**Critical water activity for gelation during a bake**

A metal-oxo hydroxide film consists of clusters that carry M–OH groups. Two such groups on different clusters can condense into an M–O–M bridge and release water:

2 MOH ⇌ MOM + H₂O.

Water vapour drives the reaction backwards. The derivation finds the water activity below which the equilibrium bridges join the clusters into an unbounded network, a gel.

**Premises and conventions**

1. Each cluster has f condensable M–OH sites, with f an integer and f ≥ 3. Clusters stay intact: the reaction makes and breaks bridges between clusters, and leaves the bonds inside them unchanged.

2. The total site concentration c₀ is fixed. It counts free sites and sites used in bridges. A bridge uses two sites, so c₀ = [MOH] + 2[MOM], where square brackets denote number concentrations.

3. Free sites and bridges behave as ideal solutes. Their chemical potentials per particle are μᵢ = μᵢ° + k_BT ln(cᵢ/c°), with c° a reference concentration.

4. Film and vapour have the same temperature T, and the bake lasts until the reaction is at equilibrium. The vapour is an ideal gas and a reservoir for water. Its water activity is a_w = p_w/p_sat(T), the partial pressure of water divided by its saturation pressure. The chemical potential of water is therefore μ_w = μ_sat + k_BT ln a_w, and saturated steam has a_w = 1.

5. All sites are equally reactive and pair at random. Each site is condensed with the same probability p, independently of the other sites on its cluster. Finite networks contain no closed rings of clusters.

6. The system is large enough for a gel to be defined as an unbounded network that contains a nonzero fraction of the clusters.

**Step 1: the equilibrium constant**

At equilibrium the chemical potentials balance: 2μ_MOH = μ_MOM + μ_w. Inserting the expressions of premises 3 and 4 and collecting the logarithms gives

k_BT ln{([MOM]/c°) a_w / ([MOH]/c°)²} = −Δμ°,

with Δμ° = μ°_MOM + μ_sat − 2μ°_MOH. Exponentiation yields

K = [MOM] a_w/[MOH]² = exp(−Δμ°/k_BT)/c°.  (1)

K has the dimension of a volume, so Kc₀ is a pure number.

**Step 2: conversion as a function of water activity**

The conversion p is the fraction of sites that are condensed. Since each bridge contains two of them,

p = 2[MOM]/c₀, [MOM] = pc₀/2, [MOH] = (1 − p)c₀.

Substitution into (1) gives

K = (pc₀/2) a_w/[(1 − p)²c₀²] = p a_w/[2c₀(1 − p)²],

and hence

p/(1 − p)² = 2Kc₀/a_w.  (2)

Call the left side h(p) and the right side q. The derivative is

h′(p) = 1/(1 − p)² + 2p/(1 − p)³ = (1 + p)/(1 − p)³,

which is positive for 0 ≤ p < 1. As h rises continuously from 0 at p = 0 without bound as p → 1, each q > 0 belongs to one conversion between 0 and 1. Lowering a_w raises q and therefore raises p.

The conversion follows explicitly from qp² − (2q + 1)p + q = 0. The product of the two roots is 1, so the smaller root is the physical one:

p = [2q + 1 − √(4q + 1)]/(2q).  (3)

**Step 3: the conversion at which a gel appears**

Start at a site of some cluster and look outward, away from that cluster. Let uₙ be the probability that every path through this site crosses fewer than n bridges. Then u₀ = 0, because no path crosses fewer than zero bridges.

For the next value there are two cases. The site is free with probability 1 − p, and the branch ends there. With probability p it is bridged to another cluster, whose f − 1 remaining sites must each start a branch that crosses fewer than n further bridges. Independence of the sites gives

uₙ₊₁ = G(uₙ), G(u) = 1 − p + p u^(f−1).

Since G increases with u and u₁ = 1 − p > u₀, the sequence rises. If u* is any fixed point of G in [0, 1], then uₙ ≤ u* implies uₙ₊₁ = G(uₙ) ≤ G(u*) = u*. As u₀ = 0 ≤ u*, the whole sequence stays at or below u*. Its limit u is a fixed point by continuity, and is thus the smallest fixed point in [0, 1]. This limit is the probability that the branch is finite.

To find the fixed points, factor the difference:

G(u) − u = (1 − u) − p[1 − u^(f−1)]
= (1 − u)[1 − pS(u)],

where S(u) = 1 + u + … + u^(f−2).

One fixed point is u = 1. Any other satisfies S(u) = 1/p. For f ≥ 3 the sum S rises strictly from 1 at u = 0 to f − 1 at u = 1. Because 1/p > 1, a solution with 0 < u < 1 exists if and only if 1/p < f − 1.

A cluster belongs to a finite network when all its f branches are finite, which has probability u^f. The gel therefore contains the fraction

P_gel = 1 − u^f  (4)

of the clusters. This is zero for p ≤ p_c and positive for p > p_c, with

p_c = 1/(f − 1).  (5)

**Step 4: the critical water activity**

Because h is strictly increasing, p > p_c is equivalent to h(p) > h(p_c). With 1 − p_c = (f − 2)/(f − 1),

h(p_c) = [1/(f − 1)] · (f − 1)²/(f − 2)² = (f − 1)/(f − 2)².

By (2), the gel condition is 2Kc₀/a_w > (f − 1)/(f − 2)². Both a_w and (f − 1)/(f − 2)² are positive, so rearrangement preserves the direction of the inequality:

**a_w < a_c, a_c = 2Kc₀(f − 2)²/(f − 1).**  (6)

Under the stated premises this condition is both necessary and sufficient. At a_w = a_c the conversion equals p_c and the gel fraction is still zero.

Setting a_w = 1 shows when saturated steam permits gelation: a_c must exceed 1. If a_c < 1, the film at equilibrium in saturated steam has no gel, and at the same K and c₀ the water activity must be lowered below a_c to produce one.

**Numerical illustration: a hafnium-oxo hydroxide film in saturated steam**

Consider a model film with M = Hf at a bake temperature of 420 K. The clusters have an assumed functionality f = 4 and an assumed concentration of 1 nm⁻³, so c₀ = 4 nm⁻³. For the reference concentration c° = 1 nm⁻³, the assumed standard change is Δμ° = 120 meV per bridge. The results below belong to this model.

Equation (1) gives K = 0.0363 nm³, and therefore Kc₀ = 0.145. The critical conversion is p_c = 1/3, and (6) gives

a_c = 2 × 0.145 × 4/3 = 0.387.

In saturated steam, a_w = 1 and q = 0.291. Equation (3) then gives p = 0.190, which lies below 1/3. The equilibrium film contains no gel.

Now replace part of the steam by nitrogen at the same temperature, keeping the total pressure at p_sat(T). Nitrogen is taken to be inert and to leave K and c₀ unchanged. For an ideal gas mixture p_w equals the mole fraction of steam times p_sat, so a_w equals that mole fraction. Gelation thus requires a steam fraction below 38.7 %.

At a steam fraction of 20 %, q = 1.45 and p = 0.446, above the critical conversion. For f = 4 the fixed-point condition is 1 + u + u² = 1/p, whose positive root is

u = [√(4/p − 3) − 1]/2 = 0.722.

Equation (4) gives P_gel = 0.729. At unchanged temperature and total pressure, diluting the steam takes the model film from no gel to a gel that holds 72.9 % of its clusters.

The gel fraction stays at zero as the water activity falls from 1 to a_c and rises steeply below it, whereas the conversion passes smoothly through p_c at the same point. Both curves show the equilibrium model film as a function of a_w, with T = 420 K, f = 4, c₀ = 4 nm⁻³ and Δμ° = 120 meV held fixed.

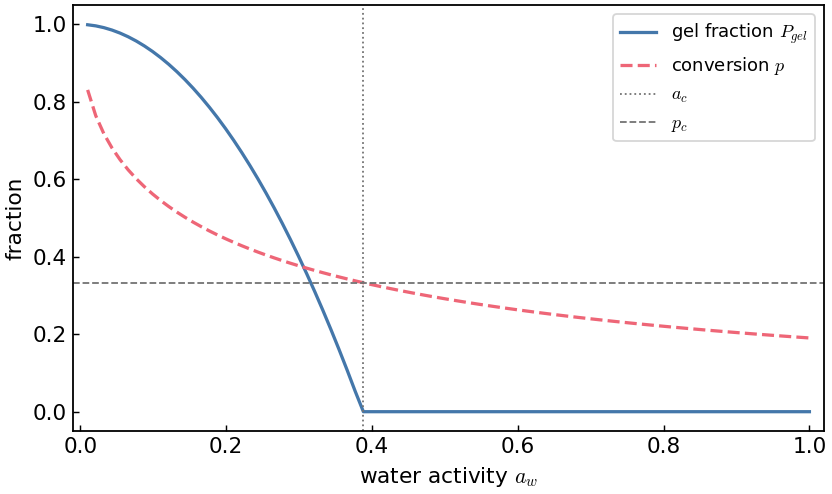

